## Scaling and the five-sixths rule in the self-consistent quantum limit

The energy $E_1$ of a single occupied subband, measured from the conduction-band edge at the interface, obeys

$$E_1\propto N_s^{2/3},\qquad \frac{dE_1}{dN_s}=\frac56\,\frac{q^2L}{\varepsilon},$$

where $N_s$ is the electron density per area, $q>0$ the elementary charge, $\varepsilon$ the permittivity of the channel, and $L$ the mean of the smaller of two independently drawn electron depths. The proof combines a change of units with a virial identity.

### Premises and conventions

1. The channel fills $z>0$. A hard wall at $z=0$ imposes $\psi(0)=0$.
2. The mass $m$ and the permittivity $\varepsilon$ are constant. Electrons interact through the Hartree potential alone.
3. The channel holds no fixed charge, and the electric field vanishes deep in it.
4. The temperature is zero, and all electrons occupy the lowest subband. Its real normalised envelope $\psi$ gives the depth probability density $\rho(z)=\psi(z)^2$.
5. A self-consistent bound solution exists. Its level lies below the potential energy deep in the channel, so $\psi$ decays exponentially.

The electron potential energy $V$ is set to zero at $z=0^+$.

### The potential as a mean over depths

Poisson's equation for the electron potential energy is $V''=-q^2N_s\rho/\varepsilon$. Let

$$S(z)=\int_z^\infty\rho(z')\,dz'$$

be the probability that an electron lies deeper than $z$. Integration from infinity, where $V'=0$, gives $V'(z)=q^2N_sS(z)/\varepsilon$. A second integration uses $V(0)=0$. A sheet at depth $z'$ contributes to $S$ over the interval from 0 to $z'$, hence

$$V(z)=\frac{q^2N_s}{\varepsilon}\int_0^\infty \rho(z')\min(z,z')\,dz'.$$

The expectation value of the Hartree potential is therefore

$$\langle V\rangle=\frac{q^2N_s}{\varepsilon}L,\qquad L=\int_0^\infty\!\!\int_0^\infty\rho(z)\rho(z')\min(z,z')\,dz\,dz'.$$

### Scaling

Choose the length and energy units

$$\ell=\left(\frac{\hbar^2\varepsilon}{mq^2N_s}\right)^{1/3},\qquad U=\frac{\hbar^2}{m\ell^2}=\frac{q^2N_s\ell}{\varepsilon}.$$

The two forms of $U$ agree by the definition of $\ell$. With $z=\ell x$, $\psi(z)=\ell^{-1/2}u(x)$ and $E_1=U\eta$, the Schrödinger equation becomes

$$-\tfrac12u''+w\,u=\eta\,u,\qquad w(x)=\int_0^\infty u(x')^2\min(x,x')\,dx',$$

with $u(0)=0$ and $\int_0^\infty u^2dx=1$. From here on, $\rho=u^2$ and $S$ refer to the scaled depth $x$.

No material parameter and no density remains in this problem. A solution $u$ thus supplies a solution for every $N_s$, with the same number $\eta$. The uniqueness of $\eta$ is proved below. Since $\ell\propto N_s^{-1/3}$ and $U\propto\ell^{-2}$,

$$L\propto N_s^{-1/3},\qquad E_1\propto N_s^{2/3},\qquad \frac{dE_1}{dN_s}=\frac23\frac{E_1}{N_s}.$$

### Kinetic energy from the virial identity

Write $t=\frac12\int_0^\infty u'^2dx$ for the scaled kinetic energy and $\lambda=L/\ell=\langle w\rangle$. Multiplying the equation for $u$ by $u$ and integrating gives $\eta=t+\lambda$.

Next, multiply the equation by $xu'$ and integrate. The kinetic part is

$$-\frac12\int_0^\infty xu'u''dx=-\frac14\int_0^\infty x\,(u'^2)'dx=\frac14\int_0^\infty u'^2dx=\frac t2.$$

The boundary term vanishes at the wall because of the factor $x$, and at infinity because $u'$ decays exponentially. The remaining part is

$$\frac12\int_0^\infty x(w-\eta)(u^2)'dx=-\frac12\left(\langle w\rangle-\eta\right)-\frac12\langle xw'\rangle=\frac t2-\frac12\langle xw'\rangle.$$

The two parts sum to zero, so

$$2t=\langle xw'\rangle.$$

Because $w'=S$,

$$\langle xw'\rangle=\int_0^\infty\!\!\int_0^\infty\rho(x)\rho(x')\,x\,\Theta(x'-x)\,dx\,dx',$$

where $\Theta$ is the unit step. This integral collects $\min(x,x')$ from the half of the quadrant with $x<x'$. The other half contributes equally, because the integrand $\rho(x)\rho(x')\min(x,x')$ is symmetric. Hence $\langle xw'\rangle=\lambda/2$, and

$$t=\frac{\lambda}{4},\qquad \eta=\frac54\lambda.$$

The kinetic energy is one quarter of the Hartree expectation value. In physical units,

$$E_1=\frac54\,\frac{q^2N_sL}{\varepsilon}.$$

### The five-sixths rule

Inserting this energy into the scaling derivative yields

$$\boxed{\frac{dE_1}{dN_s}=\frac23\cdot\frac54\,\frac{q^2L}{\varepsilon}=\frac56\,\frac{q^2L}{\varepsilon}}$$

The factor can be resolved into three contributions. In units of $q^2L/\varepsilon$, adding charge at fixed $\psi$ contributes $1$. The kinetic energy grows as $N_s^{2/3}$ and contributes $\frac23\cdot\frac14=\frac16$. The contraction $L\propto N_s^{-1/3}$ contributes $-\frac13$. Their sum is $\frac56$.

The self-consistent energy touches the five-sixths tangent at a reference density $N_0$ and bends below it on both sides, whereas the line for fixed $\psi$ is too steep there. Plotted is $E_1$ against $N_s$, each divided by its value at $N_0$, with $m$ and $\varepsilon$ held fixed. The fixed-$\psi$ line keeps the envelope found at $N_0$, and both straight lines use the value of $L$ at that density.

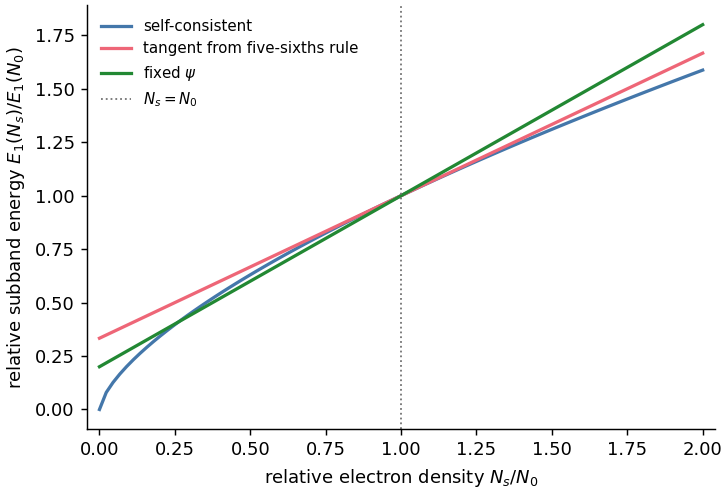

For spin degeneracy two, one valley and an in-plane mass equal to $m$, the Fermi energy is $E_F=E_1+\pi\hbar^2N_s/m$. Define the channel capacitance per area by $1/C_{\rm ch}=q^{-2}\,dE_F/dN_s$, with $E_F$ measured from the band edge at the interface. Then

$$\frac1{C_{\rm ch}}=\frac{5L}{6\varepsilon}+\frac{\pi\hbar^2}{mq^2}.$$

The electrostatic and confinement part equals that of a dielectric layer of thickness $5L/6$.

### Bounds on the scaled energy

A numerical value requires $\eta$. It can be enclosed without solving the self-consistent equation. For two normalised densities define

$$D[\rho,\sigma]=\int_0^\infty\!\!\int_0^\infty\rho(x)\sigma(x')\min(x,x')\,dx\,dx'=\int_0^\infty S_\rho S_\sigma\,dx.$$

The second form follows from $\min(x,x')=\int_0^\infty\Theta(x-s)\Theta(x'-s)\,ds$. Consequently $D[\rho-\sigma,\rho-\sigma]=\int_0^\infty(S_\rho-S_\sigma)^2dx\ge0$, which rearranges to

$$\tfrac12D[\rho,\rho]\ge D[\rho,\sigma]-\tfrac12D[\sigma,\sigma].$$

Let $w_\sigma$ be the potential generated by $\sigma$, and $\eta[\sigma]$ the lowest level in it. For any normalised $u$ with $u(0)=0$ and $\rho=u^2$, the variational principle gives $t[u]+D[\rho,\sigma]\ge\eta[\sigma]$. Therefore

$$e[u]\equiv t[u]+\tfrac12D[\rho,\rho]\ \ge\ \eta[\sigma]-\tfrac12D[\sigma,\sigma].$$

Let $u_0$ be a self-consistent solution. With $\sigma=u_0^2$, the right side equals $t+\lambda-\lambda/2=e[u_0]$. Thus $u_0$ minimises $e$. Any two solutions have the same minimum $e_0$. The virial result gives $e_0=\frac34\lambda$ and hence $\eta=\frac53e_0$, so $\eta$ is unique. Choosing $u=u_0$ instead makes the right side a lower bound. Together,

$$\frac53\left(\eta[\sigma]-\tfrac12D[\sigma,\sigma]\right)\le\eta\le\frac53\,e[u].$$

**Upper bound.** Take $u=\sqrt{3b^3/2}\;x\,e^{-y/2}$ with $y=(bx)^{3/2}$. Then $\rho\,dx=y\,e^{-y}dy$, $S=(1+y)e^{-y}$ and $dx=\frac{2}{3b}y^{-1/3}dy$. The energies are

$$t=\frac{b^2}{2}\int_0^\infty\left(1-\tfrac34y\right)^2e^{-y}y^{-1/3}dy=\frac5{16}\Gamma\!\left(\tfrac23\right)b^2,$$

$$D[\rho,\rho]=\frac2{3b}\int_0^\infty(1+y)^2e^{-2y}y^{-1/3}dy=\frac{35}{27}\,\frac{2^{-2/3}\,\Gamma(\frac23)}{b}.$$

Setting the derivative of $t+\frac12D$ with respect to $b$ to zero gives $b^3=\frac{28}{27}2^{-2/3}$, or $b=$ 0.8677. The resulting bound is $\eta\le$ 1.593.

**Lower bound.** Take $\sigma=g^4x^3e^{-gx}/6$, whose mean depth is $4/g$. Matching this to the mean depth $\Gamma(\frac83)/b$ of the trial density fixes $g=4b/\Gamma(\frac83)$. With $y=gx$, two integrations give

$$w_\sigma=\frac1g\left[4-e^{-y}\left(4+3y+y^2+\frac{y^3}{6}\right)\right],$$

$$D[\sigma,\sigma]=\frac1g\int_0^\infty e^{-2y}\left(1+y+\frac{y^2}{2}+\frac{y^3}{6}\right)^2dy.$$

The last integral equals 2.9062. The level $\eta[\sigma]$ is computed from the three-point difference form of $-\frac12u''+w_\sigma u$, with $u=0$ at both ends of a numerical box of assumed width 12 $\ell$. Two grids whose spacings differ by a factor of two are extrapolated to zero spacing, with an error taken as quadratic in the spacing. This gives $\eta[\sigma]=$ 1.579 and the numerical lower bound 1.582 for $\eta$.

### Numerical illustration: undoped GaN channel

Consider a wurtzite GaN channel confined along its $c$ axis, with a hard wall, no back field and $N_s=$ 5 × 10¹⁰ cm$^{-2}$. The relative permittivity is 10.4, the compiled static value along $c$ at 300 K (Ioffe Institute), inserted into the zero-temperature model. The isotropic electron mass is assumed to be 0.2 $m_e$, with $m_e$ the free-electron mass. The results are therefore those of the model.

The units are $\ell=$ 7.59 nm and $U=$ 6.61 meV. The one-subband premise can be checked in the comparison potential $w_\sigma$. There the Fermi energy is $\eta[\sigma]+\pi N_s\ell^2=$ 1.670 in units of $U$. It lies below both the deep potential $4/g=$ 1.734 and the next computed level, 1.789.

The bounds on $\eta$ translate through $E_1=U\eta$, $L=\frac45\eta\ell$ and the formulas above into these ranges:

| Quantity | From lower bound on $\eta$ | From upper bound on $\eta$ |
|---|---:|---:|
| $E_1$ (meV) | 10.45 | 10.52 |
| $L$ (nm) | 9.611 | 9.678 |
| $5L/6$ (nm) | 8.009 | 8.065 |
| $dE_1/dN_s$ (meV cm$^2$) | 1.394 × 10⁻¹⁰ | 1.403 × 10⁻¹⁰ |
| $C_{\rm ch}$ (F/m$^2$) | 0.01059 | 0.01052 |

At the midpoint of the bounds, $E_1=$ 10.5 meV and $L=$ 9.64 nm. The five-sixths rule then gives $dE_1/dN_s=$ 1.40 × 10⁻¹⁰ meV cm$^2$, and the channel capacitance is 0.0106 F/m$^2$.